Dear colleague,

When two charged traps sit close together, the field dependence of electron release changes from linear (Poole) to square-root (Poole--Frenkel) around the field
\begin{equation}
F_c=\frac{q}{\pi\varepsilon s^2},
\label{eq:fc}
\end{equation}
where $s$ is the trap spacing, $q>0$ the elementary charge and $\varepsilon=\varepsilon_r\varepsilon_0$ the absolute permittivity. The derivation below follows both the top of the barrier and the trapped level, because the neighbour moves both.

\section*{Premises and conventions}

\begin{enumerate}
\item Two equal centres, each of charge $+q$ when empty, lie at $x=0$ and $x=s$ in a uniform dielectric. One electron, of charge $-q$, starts in the trap at $x=0$. Other charges are left out.
\item A uniform field of magnitude $F\ge 0$ pushes the electron towards $+x$, so the field vector points towards $-x$. The field's contribution to the electron's energy is $-qFx$.
\item Release means thermally activated passage over the barrier to the neighbour at $x=s$. Tunnelling is left out.
\item Each trap also has an attractive short-range core. It does not reach the plane through the barrier top, and the neighbour's core does not reach the trapped electron.
\item The trapped electron has a rigid, spherically symmetric density about $x=0$, contained within a radius smaller than $s$.
\end{enumerate}

Energies are counted from the band edge far from both centres at zero field. An isolated trap then has its level at $-E_i$, where $E_i$ is its ionisation energy at zero field.

\section*{The barrier top}

Between the centres, outside the cores, the electron's potential energy on the axis is
\begin{equation}
U(x)=-\frac{q^2}{4\pi\varepsilon}\left(\frac1x+\frac1{s-x}\right)-qFx .
\label{eq:u}
\end{equation}
Let $x_m$ be the point where this expression is largest. In the plane $x=x_m$ the distances to both centres are smallest on the axis, so the potential energy is lowest there. Every path from one centre to the other crosses this plane and must therefore reach at least $U(x_m)$. The straight path along the axis reaches no more than that, since the attractive cores can only lower the energy elsewhere. Hence $U(x_m)$ is the height of the lowest pass.

Scaled variables shorten the algebra. Define
\begin{equation}
E_0=\frac{q^2}{\pi\varepsilon s},\qquad u=\frac{x}{s},\qquad f=\frac{F}{F_c}.
\end{equation}
Equation (\ref{eq:fc}) gives $E_0=qF_cs$, and therefore $qFx=E_0fu$. Equation (\ref{eq:u}) becomes $U=-E_0w$ with
\begin{equation}
w(u)=\frac14\left(\frac1u+\frac1{1-u}\right)+fu
=\frac{1}{4u(1-u)}+fu .
\label{eq:w}
\end{equation}
The highest point of $U$ is the lowest point of $w$. On $0<u<1$ the second derivative
\begin{equation}
w''(u)=\frac12\left(\frac1{u^3}+\frac1{(1-u)^3}\right)
\end{equation}
is positive, and $w$ grows without bound at both ends. There is thus one minimum, at $u_m=x_m/s$. Setting $w'(u_m)=0$ gives
\begin{equation}
f=\frac14\left(\frac1{u_m^2}-\frac1{(1-u_m)^2}\right)
=\frac{1-2u_m}{4u_m^2(1-u_m)^2}.
\label{eq:stat}
\end{equation}
At $f=0$ the pass is at the midpoint, $u_m=1/2$. The right-hand side decreases as $u_m$ increases, because its derivative is $-w''(u_m)$. A rising field therefore moves the pass steadily from the midpoint towards the occupied trap.

Write $g(f)=w(u_m)$ for the depth of the pass below the energy zero, in units of $E_0$. Inserting (\ref{eq:stat}) into (\ref{eq:w}) gives
\begin{equation}
g=\frac{(1-u_m)+(1-2u_m)}{4u_m(1-u_m)^2}
=\frac{2-3u_m}{4u_m(1-u_m)^2}.
\label{eq:g}
\end{equation}
At zero field $g=1$: the two attractive potentials together put the common barrier top at $q^2/(\pi\varepsilon s)$ below the distant band edge.

\section*{The trapped level}

The activation energy runs from the trapped level to the pass, so the shift of the level counts as well. By the shell theorem, a spherical density centred at $x=0$ and lying within a radius smaller than $s$ interacts with the charge at $x=s$ as if it were concentrated at its centre. The neighbour therefore shifts the level by $-q^2/(4\pi\varepsilon s)=-E_0/4$. The applied field does not shift it, because the mean of $x$ over the density is zero. The level lies at
\begin{equation}
E_t=-E_i-\frac{E_0}{4}.
\end{equation}
The activation energy is
\begin{equation}
E_a=U(x_m)-E_t=E_i-\Delta,\qquad
\Delta=E_0\left[g(f)-\frac14\right].
\label{eq:delta}
\end{equation}
Here $\Delta$ is the lowering relative to an isolated trap without field. At $F=0$,
\begin{equation}
\Delta(0)=\frac34E_0=\frac{3q^2}{4\pi\varepsilon s}.
\end{equation}
The barrier top has dropped by $E_0$, but the electron starts from a level that has dropped by $E_0/4$.

\section*{Low field: the Poole law}

Put $u_m=1/2-\eta$ in (\ref{eq:stat}). Since $1-2u_m=2\eta$ and $u_m(1-u_m)=1/4-\eta^2$,
\begin{equation}
f=\frac{8\eta}{(1-4\eta^2)^2},\qquad\mbox{so}\qquad
\eta=\frac f8+O(f^3).
\end{equation}
The slope of $g$ follows from differentiating $w(u_m(f),f)$. The term containing $du_m/df$ is multiplied by $w'(u_m)=0$, which leaves
\begin{equation}
\frac{dg}{df}=u_m=\frac12-\frac f8+O(f^3).
\label{eq:slope}
\end{equation}
Integrating from $g(0)=1$ and inserting the result into (\ref{eq:delta}) gives
\begin{equation}
\Delta=\frac{3q^2}{4\pi\varepsilon s}+\frac{qFs}{2}
-\frac{\pi\varepsilon s^3F^2}{16}+O(F^4).
\label{eq:poole}
\end{equation}
The linear term is the work done by the field over half the spacing. The quadratic term is negative because the pass moves closer to the occupied trap.

\section*{High field: the Poole--Frenkel law}

For an isolated trap the term $1/(s-x)$ in (\ref{eq:u}) is absent and the level stays at $-E_i$. The lowering is then the minimum over $x>0$ of $q^2/(4\pi\varepsilon x)+qFx$. A sum of two positive terms with a fixed product is smallest when they are equal, which happens at
\begin{equation}
r_F=\sqrt{\frac{q}{4\pi\varepsilon F}}=\frac{s}{2\sqrt f}.
\end{equation}
The minimum is
\begin{equation}
\Delta_{\mathrm{PF}}=2qFr_F=\sqrt{\frac{q^3F}{\pi\varepsilon}}=E_0\sqrt f .
\end{equation}

To show that the pair approaches this law, bound $g$ from both sides. From below, $1/(4u)+fu\ge\sqrt f$ and $1/[4(1-u)]>1/4$, so $g>\sqrt f+1/4$. From above, the minimum of $w$ cannot exceed its value at the trial point $u=1/(2\sqrt f)$, which lies between the centres when $f>1/4$. Subtracting $1/4$ from both bounds gives
\begin{equation}
\sqrt f<\frac{\Delta}{E_0}\le\sqrt f+\frac{1}{4(2\sqrt f-1)},
\qquad f>\frac14 .
\label{eq:bounds}
\end{equation}
The last term vanishes as $f$ grows, so $\Delta-\Delta_{\mathrm{PF}}\to0$. The shift of the trapped level is essential here: without it a constant offset $E_0/4$ would remain.

\section*{Where one law hands over to the other}

Let $\Delta_{\mathrm P}=E_0(3/4+f/2)$ be the linear Poole law. Completing the square gives
\begin{equation}
\frac{\Delta_{\mathrm P}-\Delta_{\mathrm{PF}}}{E_0}
=\frac12\left(\sqrt f-1\right)^2+\frac14 .
\label{eq:gap}
\end{equation}
The right-hand side is positive, so the two curves do not intersect. They come closest at $f=1$, where they are separated by $E_0/4$ and have equal slopes. At the same field the isolated-trap pass distance $r_F$ equals $s/2$. These two statements give $F_c$ its meaning: it is the centre of a gradual crossover.

The full result lies between the two laws at every $F>0$. The trial point $u=1/2$ in (\ref{eq:w}) gives $\Delta\le\Delta_{\mathrm P}$, and the lower bound derived above gives $\Delta>\Delta_{\mathrm{PF}}$.

The result also gives the field dependence of the forward release rate. Suppose this rate is $\Gamma=\nu_0\exp(-E_a/k_BT)$ with $\nu_0$ independent of field. Equations (\ref{eq:delta}) and (\ref{eq:slope}) then give
\begin{equation}
\frac{d\ln\Gamma}{dF}=\frac{qx_m}{k_BT}.
\end{equation}
The slope of $\ln\Gamma$ against $F$ thus measures the distance from the trap to the pass. It starts at $qs/(2k_BT)$ and falls as the field rises.

\section*{Illustration: an aged film}

Take a model of aged Ge$_2$Sb$_2$Te$_5$ in which the trap spacing has grown to $s=10$ nm. The relative permittivity $\varepsilon_r=15$ and the isolated ionisation energy $E_i=0.3$ eV are assumed parameters, so the numbers below belong to the model. They give
\begin{equation}
E_0=38.4\ \mathrm{meV},\qquad
F_c=0.00384\ \mathrm{V/nm}.
\end{equation}
For each field, (\ref{eq:stat}) is solved for $u_m$, and (\ref{eq:g}) and (\ref{eq:delta}) then give $\Delta$. The third row of the table is at $F=F_c$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$F$ (V/nm) & $x_m$ (nm) & $\Delta$ (meV) & $\Delta_{\mathrm P}$ (meV) & $\Delta_{\mathrm{PF}}$ (meV)\\
\hline
0 & 5 & 28.8 & 28.8 & 0\\
0.001 & 4.68 & 33.6 & 33.8 & 19.6\\
0.00384 & 3.87 & 45.7 & 48.0 & 38.4\\
0.04 & 1.52 & 126 & 229 & 124\\
\hline
\end{tabular}
\end{center}

At 0.001 V/nm the linear law is the closer of the two; at 0.04 V/nm the square-root law is. Between zero field and 0.04 V/nm the activation energy falls from 271 meV to 174 meV.

The field $F$ is varied in the plot, which shows the lowering $\Delta$ and the two limiting laws at fixed $s=10$ nm and $\varepsilon_r=15$. The full result starts along the linear law, leaves it gradually around $F_c$, where the two laws are closest, and then approaches the square-root law from above.

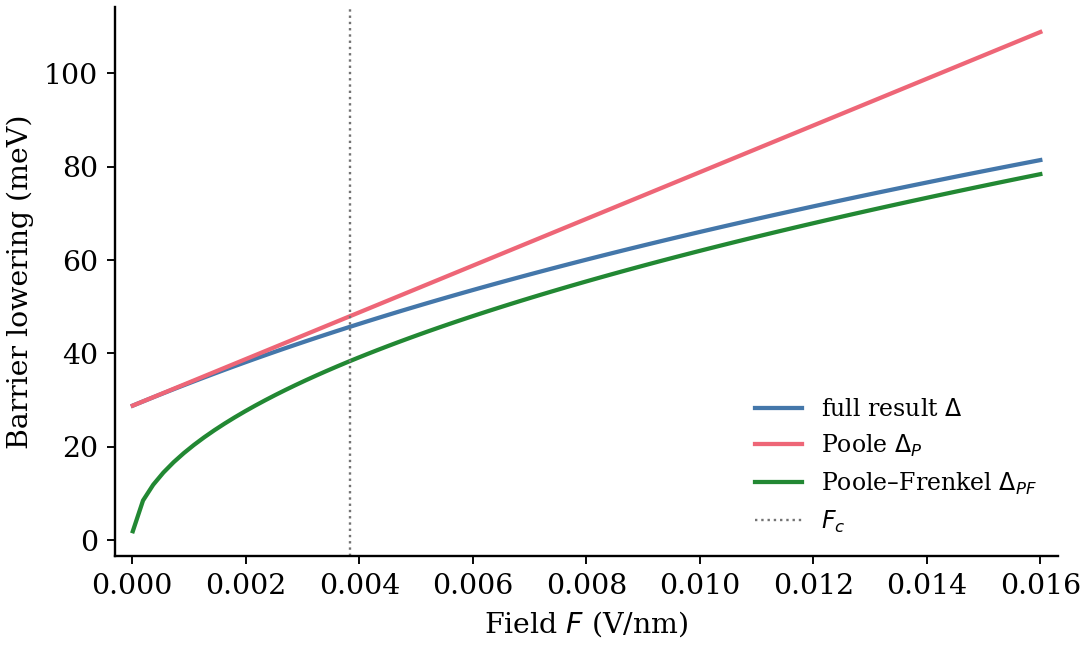

Ageing enters through $s$. With $E_i$ and $\varepsilon$ fixed, a larger spacing raises the zero-field activation energy, since $\Delta(0)\propto1/s$. It also steepens the initial slope in proportion to $s$ and lowers the crossover field as $1/s^2$. In this model, an aged film therefore enters the square-root regime at a lower field than a fresh one.